# Four-bucket thermoreflectance with one thermal node and one pixel

## Problem

A copper line is represented by a model metal line: one node of uniform temperature, joined to a bath by a thermal resistance $R_{\rm th}$, with thermal time constant $\tau$. It is heated with the power $P_1(1+\cos\omega t)$, of period $T_0=2\pi/\omega$, and imaged on one camera pixel. The premises are:

1. The node is in its periodic steady state, and $\theta(t)$ is the deviation of its temperature from the mean over a period.
2. The illumination is steady and the reflectance is linear in temperature. The mean photoelectron rate is then $s(t)=s_0[1+C\theta(t)]$, where $C\equiv C_{TR}\neq0$ is the known relative thermoreflectance coefficient and $|C\theta|<1$.
3. The photoelectrons form a Poisson process, and there is no other noise.
4. Each frame is a quarter-period exposure, and the frames follow without gaps. Bucket $k=1,\dots,4$ covers $(k-1)T_0/4<t<kT_0/4$ in every period.

**(a)** Find $\theta(t)$. **(b)** Recover the signal amplitude from the four buckets. **(c)** Find the shot noise of each temperature quadrature. **(d)** Evaluate the results for 100000 frames. **(e)** Compare with the general case of any periodic waveform and of $L\ge4$ buckets.

## Solution

### (a) The thermal node

The rise $\Delta T$ above the bath obeys

$$\tau\,\frac{d\Delta T}{dt}+\Delta T=R_{\rm th}P_1(1+\cos\omega t).$$

Its mean is $R_{\rm th}P_1$. Insert $\theta=X\cos\omega t+Y\sin\omega t$ for the remainder, which defines the quadratures $X$ and $Y$. The cosine terms give $X+\omega\tau Y=R_{\rm th}P_1$ and the sine terms give $Y=\omega\tau X$, so

$$X=\frac{R_{\rm th}P_1}{1+\omega^2\tau^2},\qquad Y=\frac{\omega\tau R_{\rm th}P_1}{1+\omega^2\tau^2}.$$

Equivalently $\theta=\Theta\cos(\omega t-\delta)$, with amplitude $\Theta=\sqrt{X^2+Y^2}$ and phase lag $\delta=\arctan\omega\tau$. The rate $s(t)$ is thus spanned by three basis functions, $1$, $\cos\omega t$ and $\sin\omega t$, and oscillates with amplitude $A=s_0|C|\Theta$.

### (b) The four buckets

Let $I_k$ be the mean count in one exposure of bucket $k$. Integrating $s(t)$ over the quarter period gives

$$I_k=s_0T_0\left[\frac{1}{4}+\frac{C}{2\pi}\,(a_kX+b_kY)\right],\tag{1}$$

$$a=(1,-1,-1,1),\qquad b=(1,1,-1,-1).$$

The vectors $a$, $b$, $(1,1,1,1)$ and $(a_kb_k)=(1,-1,1,-1)$ are mutually orthogonal, each with squared length 4.

The constant background cancels between opposite buckets:

$$I_1-I_3=\frac{s_0T_0C}{\pi}(X+Y),\qquad I_2-I_4=\frac{s_0T_0C}{\pi}(Y-X).$$

Since $(X+Y)^2+(Y-X)^2=2\Theta^2$, the squares of these differences add to $2(AT_0/\pi)^2$. Hence, for any phase,

$$\boxed{A=\frac{\pi}{T_0\sqrt{2}}\sqrt{(I_1-I_3)^2+(I_2-I_4)^2}}\tag{2}$$

and $\Theta=A/(s_0|C|)$.

### (c) Shot noise

Add up the frames of each bucket over $M$ periods. The four sums $n_k$ come from disjoint time intervals, so they are independent Poisson variables with mean and variance $\mu_k=MI_k$. The expected total, taken as known, is $N=\sum_k\mu_k=Ms_0T_0$.

Projecting Eq. (1) on $a$ and $b$ shows that the estimators

$$\hat X=\frac{\pi}{2CN}\sum_ka_kn_k,\qquad \hat Y=\frac{\pi}{2CN}\sum_kb_kn_k\tag{3}$$

have the means $X$ and $Y$. Because $a_k^2=b_k^2=1$,

$$\operatorname{Var}\hat X=\operatorname{Var}\hat Y=\left(\frac{\pi}{2CN}\right)^2\sum_k\mu_k=\frac{\pi^2}{4C^2N}.$$

Their covariance is proportional to $\sum_ka_kb_k\mu_k$, which vanishes by orthogonality. The two quadratures are therefore uncorrelated, each with the standard deviation

$$\boxed{\sigma=\frac{\pi}{2|C_{TR}|\sqrt N}}\tag{4}$$

No expansion in $C\Theta$ was made.

**Lower bound.** The Fisher information of independent Poisson counts is $F_{XX}=\sum_k(\partial\mu_k/\partial X)^2/\mu_k$. At $X=Y=0$,

$$F_{XX}=F_{YY}=4\,\frac{(NC/2\pi)^2}{N/4}=\frac1{\sigma^2},\qquad F_{XY}=0.$$

By the Cramér–Rao inequality, no unbiased estimator built on the four counts has a smaller variance than $\sigma^2$ at zero modulation.

**Normalising by the detected total.** Let $N$ in Eq. (3) instead be the number actually detected, and condition on it. The counts are then multinomial, with probabilities $p_k=I_k/(s_0T_0)$. Each photoelectron contributes $\pm1$ to $\sum_ka_kn_k$, with mean $2CX/\pi$ and mean square 1. Thus

$$\operatorname{Var}\hat X=\sigma^2\left[1-\left(\frac{2CX}{\pi}\right)^2\right],\tag{5}$$

and likewise for $\hat Y$ with $Y$ in place of $X$.

**Bias of the amplitude.** With the variances of Eq. (4),

$$\langle\hat X^2+\hat Y^2\rangle=\Theta^2+2\sigma^2.$$

Subtracting $2\sigma^2$ from $\hat X^2+\hat Y^2$ therefore gives an unbiased estimate of $\Theta^2$.

### (d) Numbers

The drive has $P_1$ = 4 mW and $T_0$ = 40 ms. The assumed parameters are $R_{\rm th}$ = 1000 K/W, $\tau$ = 5 ms, $C$ = -2 × 10⁻⁴ K⁻¹ and an average of $n_f$ = 10000 photoelectrons per frame in the pixel. The results below belong to this model and are not properties of copper.

The node has $\omega\tau$ = 0.785, which gives $X$ = 2.47 K, $Y$ = 1.94 K, $\Theta$ = 3.15 K and $\delta$ = 0.666 rad.

The 100000 frames make up $M$ = 25000 periods and last 1000 s. The mean rate is $s_0=4n_f/T_0$ = 1.00 × 10⁶ s⁻¹, and $N$ = 1.00 × 10⁹. Equation (1) gives:

| Bucket $k$ | $I_k-n_f$ (one frame) | $\mu_k-N/4$ (summed frames) |
|---|---|---|
| 1 | −5.62 | −1.41 × 10⁵ |
| 2 | 0.676 | 1.69 × 10⁴ |
| 3 | 5.62 | 1.41 × 10⁵ |
| 4 | −0.676 | −1.69 × 10⁴ |

The Poisson scatter of a count of mean $N/4$ is 1.58 × 10⁴.

The differences are $I_1-I_3$ = −11.2 and $I_2-I_4$ = 1.35. Equation (2) turns them into $A$ = 629 s⁻¹, or $\Theta$ = 3.15 K, which is the amplitude of the node found above.

Equation (4) gives 39.3 K per quadrature for a single period, which exceeds $\Theta$. For all the frames it gives

**$\sigma$ = 0.248 K per quadrature, and $\Theta/\sigma$ = 12.7.**

The correction in Eq. (5) lowers the variance of $\hat X$ by the fraction 9.9 × 10⁻⁸. The root-mean-square amplitude $\sqrt{\Theta^2+2\sigma^2}$ exceeds $\Theta$ by 0.62 %. Reaching a target $\sigma_*$ = 0.1 K takes $\pi^2/(4C^2\sigma_*^2n_f)$ = 6.17 × 10⁵ frames.

### (e) Comparison with the general statement

**Any sinusoid.** Parts (b) and (c) used neither $R_{\rm th}$ nor $\tau$. Under the last three premises, Eqs. (2) and (4) therefore hold for any pixel whose temperature oscillates sinusoidally with period $T_0$. The thermal model supplies the values of $X$ and $Y$.

The time constant $\tau$ is varied in the figure, with $T_0$ = 40 ms, $R_{\rm th}P_1$ = 4.0 K and the other values of part (d) held fixed, so the noise stays at $\sigma$ = 0.248 K per quadrature. The signal of a fast node lies mostly in $X$, the two quadratures are equal at $\omega\tau=1$, and for a slower node $Y$ dominates. The amplitude $\Theta$ then falls roughly as $1/\tau$ and drops to $\sigma$ at $\tau$ = 102 ms.

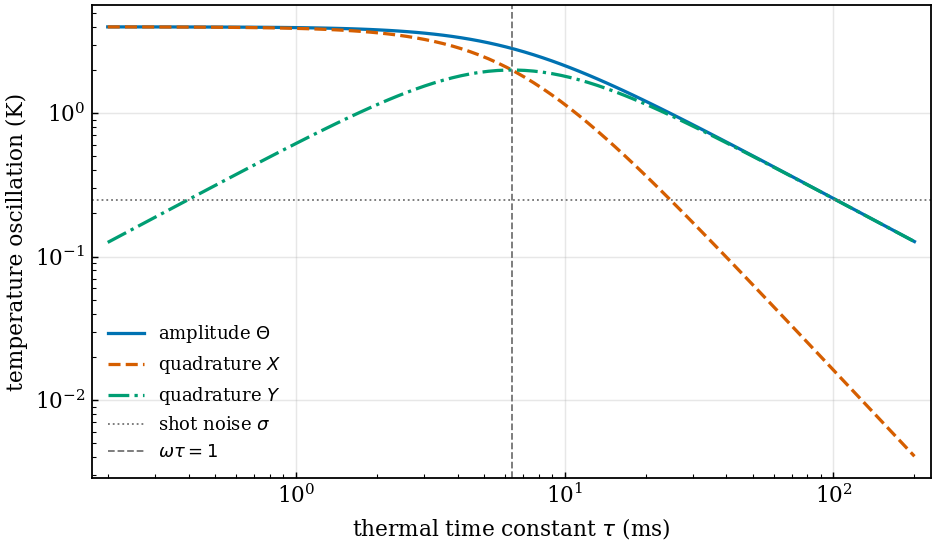

**Any periodic waveform.** Put $\varphi=\omega t$ and $\theta=\sum_{m\ge1}(X_m\cos m\varphi+Y_m\sin m\varphi)$. The weights $a_k$ and $b_k$ are the signs of $\cos\varphi$ and $\sin\varphi$ in bucket $k$, so

$$\langle\hat X\rangle=\frac{1}{4}\int_0^{2\pi}\theta\,\operatorname{sgn}(\cos\varphi)\,d\varphi=X_1-\frac{X_3}{3}+\frac{X_5}{5}-\dots$$

$$\langle\hat Y\rangle=\frac{1}{4}\int_0^{2\pi}\theta\,\operatorname{sgn}(\sin\varphi)\,d\varphi=Y_1+\frac{Y_3}{3}+\frac{Y_5}{5}+\dots$$

Even harmonics drop out, and Eq. (2) returns the fundamental when the higher odd harmonics are absent. Equation (4) is unchanged, since it rests on $a_k^2=b_k^2=1$ and $\sum_k\mu_k=N$.

**Any number $L\ge4$ of equal buckets.** For a sinusoid, and buckets centred on $\varphi_k=(2k-1)\pi/L$, integration gives

$$\mu_k=\frac NL\left[1+Cg_L(X\cos\varphi_k+Y\sin\varphi_k)\right],\qquad g_L=\frac{\sin(\pi/L)}{\pi/L}.$$

For $L\ge4$ the sums $\sum_ke^{im\varphi_k}$ vanish for $m=1,2,3$. It follows that

$$\hat X=\frac{2}{NCg_L}\sum_kn_k\cos\varphi_k$$

is unbiased and that $\sum_k\mu_k\cos^2\varphi_k=N/2$. The same steps apply to $\hat Y$ with sines, so each quadrature has the noise

$$\sigma_L=\frac{\sqrt2}{g_L\,|C|\sqrt N}.$$

With the numbers of part (d), at fixed $N$:

| $L$ | $g_L$ | $\sigma_L$ (K) |
|---|---|---|
| 4 | 0.900 | 0.248 |
| 6 | 0.955 | 0.234 |
| 8 | 0.974 | 0.229 |
| $\infty$ | 1 | 0.224 |

At $L=4$, $g_4=2\sqrt2/\pi$ and the general formula reduces to Eq. (4). The four-bucket noise exceeds the $L\to\infty$ value by the factor $\pi/(2\sqrt2)$ = 1.11, so four buckets need $\pi^2/8$ = 1.23 times as many photoelectrons for the same temperature noise.